A mean-field electronic state can be stored as a density matrix $P$ that satisfies $P^2=P$. Rotating it to $e^{-X}Pe^{X}$, with $X$ real and antisymmetric, preserves this condition. Cutting the expansion in $X$ after second order gives a matrix $P_2$ that violates it slightly, by a defect $\lVert P_2^2-P_2\rVert$. How fast this defect shrinks reveals what kind of rotation $X$ contains.

Take a model with one occupied and two virtual orbitals. The element $a$ of $X$ mixes the occupied orbital with one virtual orbital; $b$ mixes the two virtuals. Alone, $b$ leaves $P$ unchanged. Together with $a$, it adds a cubic part to the defect, proportional to $a^2b$, while $a$ by itself produces only a quartic part, proportional to $a^4$. Halving $X$ therefore divides the defect by nearly 8 where the cubic part dominates and by nearly 16 where the quartic part does. The base-2 logarithm of that factor is the order plotted below, against the size of $X$ before halving.

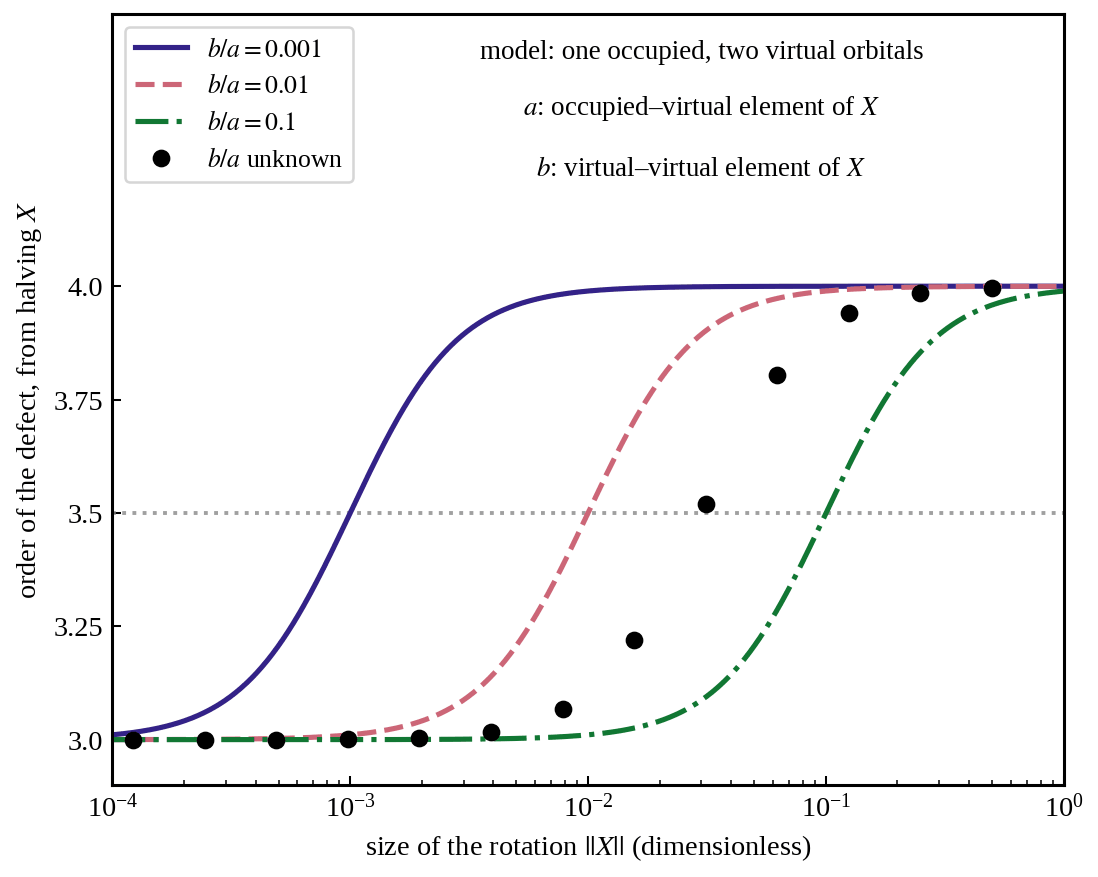

Follow the dotted line at 3.5 and note where each of the three curves meets it. Compare those positions with the ratios in the legend: the horizontal axis has become a scale for $b/a$.

The reason is short. Write $x=\lVert X\rVert$ and $r=|b/a|$. The two parts of the defect occupy different matrix elements, so their squares add. For small $r$,

$$\text{defect}^2\propto x^6\left(x^2+\tfrac12r^2\right),$$

$$\text{order}=3+\tfrac12\log_2\frac{x^2+r^2/2}{x^2/4+r^2/2}.$$

An order of 3.5 requires the fraction to equal 2, which gives $x=r$.

Now apply the scale to the black points, whose ratio has not been given. One of them lies almost on the dotted line; a small step to its left brings you to the crossing, and the position there is the missing $r$.

The next point to the right provides a check. Its order is about 3.8, for which the formula gives $r\approx0.49\,x$. Take roughly half its horizontal coordinate and compare with your first reading. The points on the flat stretches would serve poorly for this purpose: there, a small error in the order becomes a large error in $r$.

Since $\lVert X\rVert^2=2a^2+2b^2$, the virtual–virtual share of the squared norm is $r^2/(1+r^2)$. For the ratio you have just read, that is about one part in a thousand. Yet this small admixture sets the order along the whole left-hand plateau, because shrinking $X$ weakens the quartic part faster than the cubic one. The sign of $b/a$ remains open, since only its square enters the defect.